QUESTION

Fang–Howard width: is the weight 11/32 or 11/16, and how does the width scale?

I describe the electrons in an InGaAs-type quantum-limit channel under a gate oxide by the trial function ψ(z) ∝ z exp(−bz/2). If I minimise the subband energy, the electron density N_s enters b with weight 11/16. If I minimise the energy per electron, it enters with 11/32. Which is right? What happens when each parameter becomes small or large, and where are the crossovers?

My model channel is at 77 K with N_s = 3 × 10¹¹ cm⁻², depletion density N_dep = 3 × 10¹¹ cm⁻² and acceptor density N_A = 10¹⁶ cm⁻³. I assume an effective mass of 0.05 mₑ and a relative permittivity of 14; these are model parameters, not measured values.

ANSWER

The weight is 11/32:

b³ = 12 m q² (N_dep + 11N_s/32) / (ε ħ²),  ⟨z⟩ = 3/b.

For your model, ⟨z⟩ = 8.70 nm.

Conventions and premises: SI units, q > 0, z measured from the oxide into the semiconductor, ψ(0) = 0. One spin-degenerate subband of one valley is occupied, with isotropic mass m. Image, exchange and correlation terms are left out. N_dep is held fixed, and its charge at first lies deeper than the electrons.

1. Where 11/32 comes from

The normalised function is ψ = (b³/2)^(1/2) z exp(−bz/2). Its kinetic energy is ħ²b²/(8m), and the probability of finding an electron deeper than z is

Q(z) = exp(−bz) (1 + bz + b²z²/2).

By Gauss's law the field in the channel is F = (q/ε)(N_dep + N_s Q). Integrate the field energy density εF²/2 over z, keep the terms that contain Q, and divide by N_s:

(q²N_dep/ε) ∫Q dz + (q²N_s/2ε) ∫Q² dz,
with ∫Q dz = 3/b and ∫Q² dz = 33/(16b).

The oxide field depends on N_s + N_dep, not on b, so it does not affect the minimisation. The energy per electron is therefore

e(b) = ħ²b²/(8m) + (3q²/εb) N_eff,  N_eff = N_dep + 11N_s/32.

Setting de/db = 0 gives b³ above. The second derivative is positive, so this is a minimum, with e_min = 3ħ²b²/(8m).

The subband energy E₀ contains the full repulsion q²N_s·33/(16εb), twice the share in e(b). Minimising E₀ counts each pair twice and produces 11/16. At N_dep = 0 that makes the centroid too small by 20.6 percent.

2. Dimensional analysis

Multiply e(b) by m/ħ². The material then enters through one length,

ℓ = εħ²/(mq²),

and the densities enter as N_dep/ℓ and N_s/ℓ, each an inverse length cubed. Hence, with r = N_s/N_dep,

b = (N_dep/ℓ)^(1/3) Φ(r).

Dimensions leave Φ open; the minimisation gives Φ = (12 + 33r/8)^(1/3).

Let s = (11N_s/32)/N_eff be the electrons' share of N_eff. The logarithmic slopes of ⟨z⟩ are then

with respect to N_s: −s/3
with respect to N_dep: −(1−s)/3
with respect to m: −1/3
with respect to ε: +1/3

3. Small and large densities

Small N_s, or large N_dep (r ≪ 32/11):
⟨z⟩ ≈ 3 (ℓ/12N_dep)^(1/3) [1 − 11r/96].

Large N_s, or small N_dep (r ≫ 32/11):
⟨z⟩ ≈ 3 (8ℓ/33N_s)^(1/3) [1 − 32/(33r)].

Both brackets come from expanding (1 + u)^(−1/3) to first order, with u = 11r/32 in the first case and u = 32/(11r) in the second.

The crossover is where the two parts of N_eff are equal, N_s = 32N_dep/11. There ⟨z⟩ is 0.794 times either leading term.

The full variational centroid is compared with the two leading terms as N_s varies, at fixed N_dep = 3 × 10¹¹ cm⁻², m = 0.05 mₑ and relative permittivity 14. The leading terms cross at N_s = 32N_dep/11; the full result lies below both and passes smoothly from one to the other.

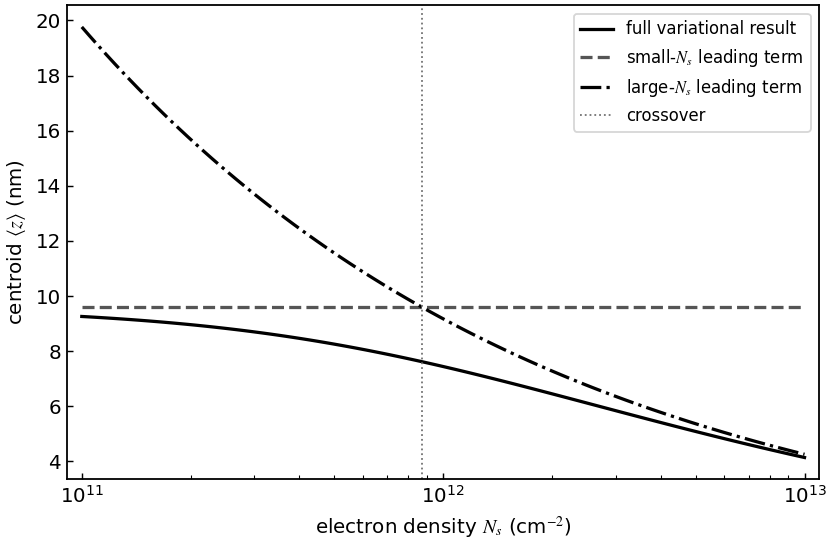

The limit N_s → 0 also tests the trial function. The potential is then linear, and the Airy equation gives the ground level. The variational energy lies 5.9 percent above it.

4. Small and large mass and permittivity

With the depletion charge placed deep, m and ε give pure power laws. A correction appears when that charge is spread uniformly over a width W = N_dep/N_A. For bW ≫ 1, dropping the exponentially small tail of Q beyond W, the depletion potential energy becomes

(q²/ε)(N_dep z − N_A z²/2).

Since ⟨z²⟩ = 12/b², e(b) gains −6q²N_A/(εb²). Solving de/db = 0 to first order in N_A gives

⟨z⟩ ≈ (3/b)[1 + (4/9)(1−s)(3/b)/W],

where b is the uncorrected value. The correction grows as (ε/m)^(1/3). It vanishes for heavy mass or small permittivity and rises for light mass or large permittivity. The crossover scale 3/b = W corresponds to ℓ = 4N_eff W³/9.

5. Temperature and the quantum limit

With one subband, the in-plane free energy does not contain b, so b does not depend on T. Temperature enters through the premise that the second subband, at a spacing Δ above the first, is empty.

In the scaled coordinate x = bz, the Hartree equation is −u″ + v(x)u = λu, with

v = [(1−s)x + (32/11) s g(x)]/6,
g = 3 − exp(−x)(3 + 2x + x²/2).

Thus Δ = δ(s) ħ²b²/(2m), where δ is the difference of the two lowest λ. I found it by diagonalising the equation on a grid.

Let D = m/(πħ²) and let μ be the chemical potential measured from the first subband. Filling that subband alone with N_s gives

μ = kT ln[exp(N_s/DkT) − 1],

and the second subband would then hold

n₁ = D kT ln[1 + exp((μ−Δ)/kT)].

Low T, with Δ > N_s/D: n₁ ≈ D kT exp[−(Δ − N_s/D)/kT].
High T: n₁/N_s ≥ exp(−Δ/kT), because ln(1+y) is concave. At kT = Δ the ratio is at least 1/e.

Density sets a second crossover, N_s/D = Δ, where the second subband starts to fill at T = 0. The ratio is

N_s/(DΔ) = 2πN_s/(δb²) ∝ N_s (ℓ/N_eff)^(2/3)/δ(s).

Because v lies below (x + 96/11)/6, δ is bounded. At fixed N_dep the ratio therefore grows without limit as N_s rises, and the large-N_s law of section 3 ends there.

6. What the gate capacitance sees

Take the gate-to-channel capacitance at fixed N_dep. The subband energy is E₀ = ∂(N_s e_min)/∂N_s, and one more derivative gives

∂E₀/∂N_s = q²d/ε,  d = (11/16)(3/b)(1 − s/6).

So confinement adds d/ε to the inverse capacitance per area, in series with the oxide and with the in-plane term (1/q²)∂μ/∂N_s. The thickness d runs from 11/16 of the centroid at small N_s to 55/96 at large N_s. It is not the centroid itself.

7. Numbers for your model

Length ℓ: 1.18 nm
Electron share s: 0.256
Centroid 3/b: 8.70 nm
Small-N_s law, leading term: 9.60 nm
Small-N_s law with its correction: 8.50 nm
Density crossover: N_s = 8.73 × 10¹¹ cm⁻²
Depletion width W: 300 nm
Increase of ⟨z⟩ from finite W: 0.96 percent
Fall in m/ε needed to reach 3/b = W: a factor 4.1 × 10⁴
Thermal energy kT: 6.64 meV
N_s/D: 14.4 meV
Subband spacing Δ: 45 meV
Second-subband population n₁/N_s: 0.43 percent
The same at the density crossover: 2.7 percent
Capacitance thickness d: 5.73 nm

Your channel lies on the depletion-controlled side of the density crossover, and its second subband holds less than 2 percent of N_s. Raising N_s from here narrows the layer with a local exponent of −s/3 = −0.085; the exponent −1/3 belongs to the limit s → 1.